\section*{Parallel band of a linear molecule: the $m$-polynomial and the band head}

\subsection*{Premises and conventions}

I want the wavenumbers of all lines of a parallel band as one function of one integer, and from that function the gap at the band origin and the place where a branch turns back. I express energies as term values $E/hc$ and line positions as wavenumbers $\nu$, both in cm$^{-1}$. A single prime marks the upper state and a double prime the lower state. In a line label such as R($J$), the number $J$ is the rotational quantum number of the lower state. My premises are the following.

\begin{enumerate}
\item The molecule is isolated, free of static fields, and stays in a $^1\Sigma^+$ electronic state. It has no centre of inversion, and I omit hyperfine interactions, so every $J$ occurs with the same nuclear-spin weight.

\item The nuclei lie on a line and vibrate along it, with stretching coordinates $q$. There is no angular momentum about the axis, so the band is of the type $\Sigma$--$\Sigma$. With $I(q)$ the moment of inertia and $\hat{\mathbf J}$ the angular momentum, the Hamiltonian is
\begin{equation}
\frac{\hat H}{hc}=\frac{\hat H_{\mathrm{vib}}}{hc}+b(q)\,\frac{\hat{\mathbf J}^2}{\hbar^2},
\qquad b(q)=\frac{h}{8\pi^2c\,I(q)} .
\label{eq:H}
\end{equation}

\item The two vibrational states of the band are nondegenerate. I keep the rotational term through second order of perturbation theory and adopt the resulting levels for $J\le J_{\max}$.

\item The lines are electric-dipole transitions, of first order in the radiation field. The dipole moment is $\mu(q)\,\mathbf n$, with $\mathbf n$ the unit vector along the molecular axis. This direction of the transition moment makes the band parallel.

\item For the weights of the lines I take the vibrational transition moment as nonzero and independent of $J$, and the lower levels as populated according to the Boltzmann law at a temperature $T$.
\end{enumerate}

\subsection*{Term values}

The operators $\hat{\mathbf J}^2$ and $\hat J_z$ commute with the Hamiltonian \eqref{eq:H}. Its eigenfunctions are therefore products $\chi_{vJ}(q)\,Y_{JM}(\theta,\phi)$, where $\theta$ and $\phi$ give the direction of $\mathbf n$ in the laboratory and $v$ labels the vibrational state. On such a product $\hat{\mathbf J}^2/\hbar^2$ becomes the number $x=J(J+1)$. What remains is a vibrational problem with the perturbation $x\,b(q)$.

Let $|v\rangle$ be the eigenstates of $\hat H_{\mathrm{vib}}$ and $G_v$ their term values. Nondegenerate Rayleigh--Schr\"odinger theory gives, through second order,
\begin{equation}
\frac{E_{vJ}}{hc}=G_v+x\,\langle v|b|v\rangle
+x^2\sum_{u\ne v}\frac{|\langle u|b|v\rangle|^2}{G_v-G_u}.
\end{equation}
I name the two coefficients the rotational constant and the centrifugal distortion constant,
\begin{equation}
B_v=\langle v|b|v\rangle,\qquad
D_v=\sum_{u\ne v}\frac{|\langle u|b|v\rangle|^2}{G_u-G_v},
\label{eq:BD}
\end{equation}
so that the rotational part of the term value reads
\begin{equation}
F_v(J)=B_v\,J(J+1)-D_v\,J^2(J+1)^2 .
\label{eq:F}
\end{equation}
Since $b(q)$ is positive, $B_v$ is positive. It is proportional to the mean of $1/I$ in the state $v$, so I must allow different constants $B'$, $D'$ and $B''$, $D''$ for the two states of the band. The band origin is $\nu_0=G'-G''$.

\subsection*{Which lines occur}

I take the electric field of the light along the laboratory axis $z$. The dipole component that couples to it is $\mu(q)\cos\theta$, and its matrix element factorises into a vibrational integral over $q$ and an angular integral of $\cos\theta$. For the angular integral I use the recurrence relation of the normalised spherical harmonics,
\begin{equation}
\cos\theta\;Y_{JM}=A_{J+1,M}\,Y_{J+1,M}+A_{J,M}\,Y_{J-1,M},
\qquad
A_{J,M}=\sqrt{\frac{J^2-M^2}{(2J-1)(2J+1)}},
\label{eq:rec}
\end{equation}
with $A_{0,0}=0$. By orthogonality, the upper state must have the same $M$ and either $J'=J+1$ or $J'=J-1$. The first choice gives the R branch, with $J=0,1,2,\dots$, and the second the P branch, with $J=1,2,3,\dots$. The right side of \eqref{eq:rec} contains no $Y_{JM}$, so there is no line with $J'=J$: the band has no Q branch.

The levels do not depend on $M$, so all $M$ components of a line coincide. I define the line strength $S$ as three times the sum of the squared angular integrals over $M$; the factor three counts the three equivalent directions of polarisation. The sum has $2J+1$ terms, and $\sum_M M^2=J(J+1)(2J+1)/3$. For the two branches this gives
\begin{equation}
S_{\mathrm R}=3\sum_{M=-J}^{J}A_{J+1,M}^2
=\frac{3(J+1)^2-J(J+1)}{2J+3}=J+1,
\label{eq:SR}
\end{equation}
\begin{equation}
S_{\mathrm P}=3\sum_{M=-J}^{J}A_{J,M}^2
=\frac{3J^2-J(J+1)}{2J-1}=J .
\label{eq:SP}
\end{equation}
Their sum is $2J+1$, the number of sublevels of the lower level.

\subsection*{One polynomial for both branches}

A line lies at the difference of the upper and lower term values:
\begin{equation}
\nu_{\mathrm R}(J)=\nu_0+F'(J+1)-F''(J),\qquad
\nu_{\mathrm P}(J)=\nu_0+F'(J-1)-F''(J).
\label{eq:RP}
\end{equation}
The term values depend on $J$ through $J(J+1)$, and this product is unchanged when $J$ is replaced by $-J-1$. I use this symmetry to join the branches, by defining the running number
\begin{equation}
m=J+1\quad\text{for R}(J),\qquad m=-J\quad\text{for P}(J).
\label{eq:m}
\end{equation}
In the R branch $J'=m$ and $J''=m-1$, so that $J'(J'+1)=m(m+1)$ and $J''(J''+1)=m(m-1)$. In the P branch $J'=-m-1$ and $J''=-m$. There $J'(J'+1)=(-m-1)(-m)=m(m+1)$ and $J''(J''+1)=(-m)(1-m)=m(m-1)$. The two products are the same functions of $m$ in both branches, and the two formulas \eqref{eq:RP} become one:
\begin{equation}
\nu(m)=\nu_0+B'm(m+1)-B''m(m-1)-D'm^2(m+1)^2+D''m^2(m-1)^2 .
\label{eq:joined}
\end{equation}
I expand the terms in $B$ and the terms in $D$ separately:
\begin{equation}
B'(m^2+m)-B''(m^2-m)=(B'+B'')\,m+(B'-B'')\,m^2,
\end{equation}
\begin{equation}
\begin{split}
&-D'(m^4+2m^3+m^2)+D''(m^4-2m^3+m^2)\\
&\qquad=-(D'-D'')\,m^2-2(D'+D'')\,m^3-(D'-D'')\,m^4 .
\end{split}
\end{equation}
Collecting the powers of $m$, I obtain the polynomial of the band,
\begin{equation}
\boxed{\begin{aligned}
\nu(m)={}&\nu_0+(B'+B'')\,m+(B'-B''-D'+D'')\,m^2\\
&-2(D'+D'')\,m^3-(D'-D'')\,m^4 .
\end{aligned}}
\label{eq:poly}
\end{equation}
Positive integers $m$ give the R branch and negative integers the P branch. The larger of $J'$ and $J''$ is $|m|$ in either branch, so premise 3 restricts the formula to $1\le|m|\le J_{\max}$. The strengths \eqref{eq:SR} and \eqref{eq:SP} also merge, into $S=|m|$.

The odd powers in \eqref{eq:poly} carry sums of the constants of the two states, and the even powers carry differences. I abbreviate
\begin{equation}
B_s=B'+B'',\quad \Delta B=B'-B'',\quad D_s=D'+D'',\quad \Delta D=D'-D''.
\end{equation}

\subsection*{Line spacing and the gap at the origin}

To find the step from one value of $m$ to the next, I take the difference of \eqref{eq:poly} power by power:
\begin{equation}
\begin{split}
s(m)&=\nu(m+1)-\nu(m)\\
&=B_s+(\Delta B-\Delta D)(2m+1)-2D_s(3m^2+3m+1)\\
&\quad-\Delta D\,(4m^3+6m^2+4m+1).
\end{split}
\label{eq:s}
\end{equation}
This is the signed spacing of two successive lines for $m\ge1$ and for $m\le-2$. If $B'=B''=B$ and both distortion constants vanish, every spacing equals $2B$.

The value $m=0$ belongs to no line. By \eqref{eq:m} it would be either R($-1$) or P($0$), and each of these needs a level with $J=-1$. The two branches therefore begin at
\begin{equation}
\nu(1)=\nu_0+2B'-4D',\qquad \nu(-1)=\nu_0-2B''+4D'',
\end{equation}
which are R(0) and P(1). The gap between these first lines is
\begin{equation}
\boxed{g=\nu(1)-\nu(-1)=2(B'+B'')-4(D'+D'').}
\label{eq:gap}
\end{equation}
Written as $g=4B''+2\Delta B-4D_s$, it shows what a gap of about $4B$ means: the relative departure from $4B''$ is $(\Delta B-2D_s)/(2B'')$. Without distortion, the spacings on the two sides of the gap are $s(1)=B_s+3\Delta B$ and $s(-2)=B_s-3\Delta B$. Their sum is $2B_s=g$, so the gap is then twice the mean of its neighbouring spacings, and one line is missing from the sequence.

\subsection*{The band head without distortion}

I now set $D'=D''=0$ and suppose $\Delta B\ne0$. The polynomial reduces to the Fortrat parabola,
\begin{equation}
\nu^{(0)}(m)=\nu_0+B_s\,m+\Delta B\,m^2 .
\label{eq:fortrat}
\end{equation}
Treating $m$ as continuous for the moment, I look for the point where the wavenumber stops changing with $m$. The condition $d\nu^{(0)}/dm=B_s+2\Delta B\,m=0$ and substitution of its root into \eqref{eq:fortrat} give the band head,
\begin{equation}
\boxed{m_h=-\frac{B'+B''}{2(B'-B'')},\qquad
\nu_h=\nu_0-\frac{(B'+B'')^2}{4(B'-B'')}.}
\label{eq:head}
\end{equation}
Completing the square puts the parabola and its spacing in the form
\begin{equation}
\nu^{(0)}(m)=\nu_h+\Delta B\,(m-m_h)^2,\qquad
s^{(0)}(m)=2\Delta B\left(m+\tfrac12-m_h\right).
\label{eq:square}
\end{equation}
Because $B_s$ is positive, the sign of $\Delta B$ decides which branch has the head.

For $B'<B''$, the number $m_h$ is positive and the head lies in the R branch, above the origin. The R lines close up as $m$ grows, the spacing changes sign at $m=m_h-\tfrac12$, and later lines run back towards lower wavenumber. No line lies above $\nu_h$. The P lines meanwhile spread out with growing $|m|$. By \eqref{eq:BD} this is the case in which the mean of $1/I$ is smaller in the upper state.

For $B'>B''$, the number $m_h$ is negative and the head lies in the P branch, below the origin. No line then lies below $\nu_h$, and it is the R lines that spread out. For $B'=B''$ the function \eqref{eq:fortrat} is linear and has no head.

Now I restore integer $m$. By \eqref{eq:square}, the outermost line belongs to the integer nearest to $m_h$, and it lies within $|\Delta B|/4$ of $\nu_h$. That integer is not zero, because $B_s>|\Delta B|$ implies $|m_h|>\tfrac12$. This line and the next one of its branch both fall within the range of premise 3 if $|m_h|+\tfrac32\le J_{\max}$.

The same equation tells me how the lines crowd at the head. A line lies within a distance $w$ of $\nu_h$ if $|m-m_h|\le\sqrt{w/|\Delta B|}$. Provided that this interval of $m$ lies within one branch and within the adopted range, the number of such lines differs by at most one from the length of the interval,
\begin{equation}
N(w)=2\sqrt{\frac{w}{|\Delta B|}} .
\label{eq:N}
\end{equation}

\subsection*{The shift of the head by distortion}

With distortion included, the stationary points of \eqref{eq:poly} solve the cubic equation
\begin{equation}
B_s+2(\Delta B-\Delta D)\,m-6D_s\,m^2-4\Delta D\,m^3=0 .
\end{equation}
I solve it for equal distortion constants, $D'=D''=D>0$, and for $\Delta B<0$. Then $\nu(m)=\nu^{(0)}(m)-4Dm^3$, and the cubic reduces to $B_s+2\Delta B\,m-12Dm^2=0$, with the roots
\begin{equation}
m_\pm=\frac{\Delta B\pm\sqrt{(\Delta B)^2+12DB_s}}{12D}.
\label{eq:roots}
\end{equation}
The root $m_-$ is negative; it produces no turning point among the lines if $|m_-|>J_{\max}$. The root $m_+$ is positive, and it is the maximum of the R branch, since $d^2\nu/dm^2=2\Delta B-24Dm$ is negative for $m>0$. Multiplying its numerator and denominator by $\sqrt{(\Delta B)^2+12DB_s}-\Delta B$, I find
\begin{equation}
m_+=\frac{2m_h}{1+\sqrt{1+\eta}},\qquad
\eta=\frac{12DB_s}{(\Delta B)^2}.
\label{eq:mplus}
\end{equation}
Distortion thus moves the head to a smaller $m$, by the fraction
\begin{equation}
1-\frac{m_+}{m_h}=\frac{\eta}{\left(1+\sqrt{1+\eta}\right)^2}<\frac{\eta}{4}.
\label{eq:frac}
\end{equation}
The parameter that controls the neglect of $D$ in \eqref{eq:head} is therefore $\eta$, which contains the square of the difference $\Delta B$ in its denominator.

I can also bracket the wavenumber $\nu_+=\nu(m_+)$ of the shifted head. Since $m_+$ maximises $\nu$ for positive $m$, I have $\nu_+>\nu(m_h)=\nu_h-4Dm_h^3$. Since $m_h$ maximises $\nu^{(0)}$, I also have $\nu_+=\nu^{(0)}(m_+)-4Dm_+^3<\nu_h-4Dm_+^3$. Together these give
\begin{equation}
4Dm_+^3<\nu_h-\nu_+<4Dm_h^3 .
\label{eq:bracket}
\end{equation}

\subsection*{The weight of a line}

By premise 5, each sublevel of the lower level has a population proportional to $\exp(-hcF''/k_BT)$. The sum over sublevels is already contained in $S=|m|$. By the golden rule, the rate of absorption in radiation of flat spectral density is then proportional to the weight
\begin{equation}
W(m)=|m|\,\exp\left\{-\frac{hc}{k_BT}\left[B''m(m-1)-D''m^2(m-1)^2\right]\right\}.
\label{eq:W}
\end{equation}
To locate its peaks I set $D''=0$ and write $\beta=hcB''/k_BT$. The condition $d\ln W/dm=1/m-\beta(2m-1)=0$ is a quadratic equation in $m$, with the roots
\begin{equation}
m_W=\frac{1\pm\sqrt{1+8/\beta}}{4}.
\label{eq:peak}
\end{equation}
The second derivative, $-1/m^2-2\beta$, is negative, so each root is the maximum of its branch. The peaks depend on the temperature and the head does not; the head carries little weight when $|m_h|$ lies far beyond $|m_W|$.

\subsection*{Numerical illustration: a model of the $\nu_3$ band of OCS}

I take a model linear triatomic molecule of the OCS kind, with a high stretching wavenumber and a small rotational constant. Its assumed parameters are $\nu_0=2062$~cm$^{-1}$, $B''=0.2$~cm$^{-1}$, $B''-B'=0.0012$~cm$^{-1}$, $D'=D''=D=4 \times 10^{-8}$~cm$^{-1}$ and $J_{\max}=200$. All results below belong to this model and are not data on the real molecule. The temperature is $T=300$~K.

The upper rotational constant is $B'=0.1988$~cm$^{-1}$. The quartic term of \eqref{eq:poly} vanishes, and the polynomial is
\begin{equation}
\frac{\nu(m)}{\mathrm{cm}^{-1}}=2062+0.3988\,m-0.0012\,m^2-1.6 \times 10^{-7}\,m^3 .
\end{equation}
The gap \eqref{eq:gap} is $g=0.7976$~cm$^{-1}$, which falls short of $4B''$ by $0.30$\,\%. The neighbouring spacings are $0.3952$~cm$^{-1}$ on the R side and $0.4024$~cm$^{-1}$ on the P side.

Since $B'<B''$, the head lies in the R branch. Without distortion, \eqref{eq:head} gives $m_h=166.17$ and $\nu_h=2095.134$~cm$^{-1}$, and the outermost line is R($165$). Within $w=0.1$~cm$^{-1}$ of this head, an interval narrower than either spacing beside the gap, I count $18$ lines; \eqref{eq:N} gives $N=18.3$.

With distortion, $\eta=0.133$, and \eqref{eq:mplus} moves the head to $m_+=160.98$. The relative shift of $3.12$\,\% respects the bound of $3.32$\,\% from \eqref{eq:frac}. The head now lies at $\nu_+=2094.434$~cm$^{-1}$, lower by $0.700$~cm$^{-1}$, between the limits $0.668$ and $0.734$~cm$^{-1}$ of \eqref{eq:bracket}. The outermost line becomes R($160$). The other root, $m_-=-5161$, is outside the adopted range, so the P branch does not turn. The returning R branch has come down to $2092.48$~cm$^{-1}$ at $m=J_{\max}$, still above R(0), and the gap stays empty.

How far does the Fortrat parabola miss the turn of the R branch? I plot $\nu(m)$ for $D=4 \times 10^{-8}$~cm$^{-1}$ and $\nu^{(0)}(m)$ near the head, both with $B''=0.2$~cm$^{-1}$ and $B''-B'=0.0012$~cm$^{-1}$, treating $m$ as continuous. The full curve falls below the parabola by $4Dm^3$, so it turns earlier, at $m_+=160.98$ instead of $m_h=166.17$, and its maximum is lower by $0.700$~cm$^{-1}$.

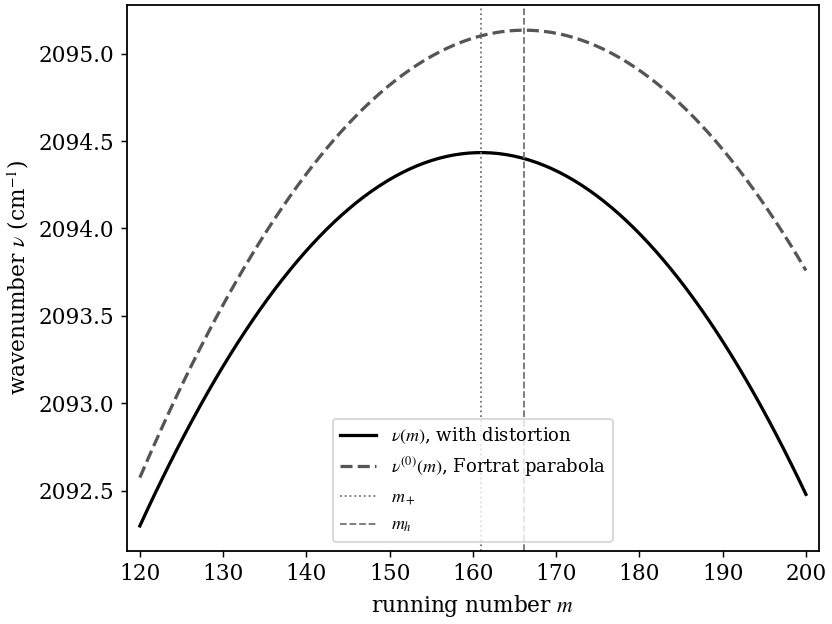

For the R branch, \eqref{eq:peak} gives $m_W=23.08$, and the full weight \eqref{eq:W} peaks at the integer $m_p=23$. I list the first line of each branch, the lines at $\pm m_p$, and the three lines around the turning point.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Line & $m$ & $\nu(m)$ / cm$^{-1}$ & $\nu^{(0)}(m)$ / cm$^{-1}$ & $W(m)/W(m_p)$\\
\hline
P($23$) & $-23$ & $2052.1947$ & $2052.1928$ & $0.957$\\
P(1) & $-1$ & $2061.6000$ & $2061.6000$ & $0.0705$\\
R(0) & $1$ & $2062.3976$ & $2062.3976$ & $0.0706$\\
R($22$) & $23$ & $2070.5357$ & $2070.5376$ & $1$\\
R($159$) & $160$ & $2094.4326$ & $2095.0880$ & $3.2 \times 10^{-10}$\\
R($160$) & $161$ & $2094.4339$ & $2095.1016$ & $2.4 \times 10^{-10}$\\
R($161$) & $162$ & $2094.4326$ & $2095.1128$ & $1.8 \times 10^{-10}$\\
\hline
\end{tabular}
\end{center}

In the last three rows $\nu(m)$ passes through its maximum while the parabola $\nu^{(0)}(m)$ is still rising. The outermost line starts from a level with $F''=5125$~cm$^{-1}$, which is $24.6$ times $k_BT/hc$. At $300$~K the model band thus has its head $32.4$~cm$^{-1}$ above the origin, where the outermost line carries $2.4 \times 10^{-10}$ times the weight of the strongest R line.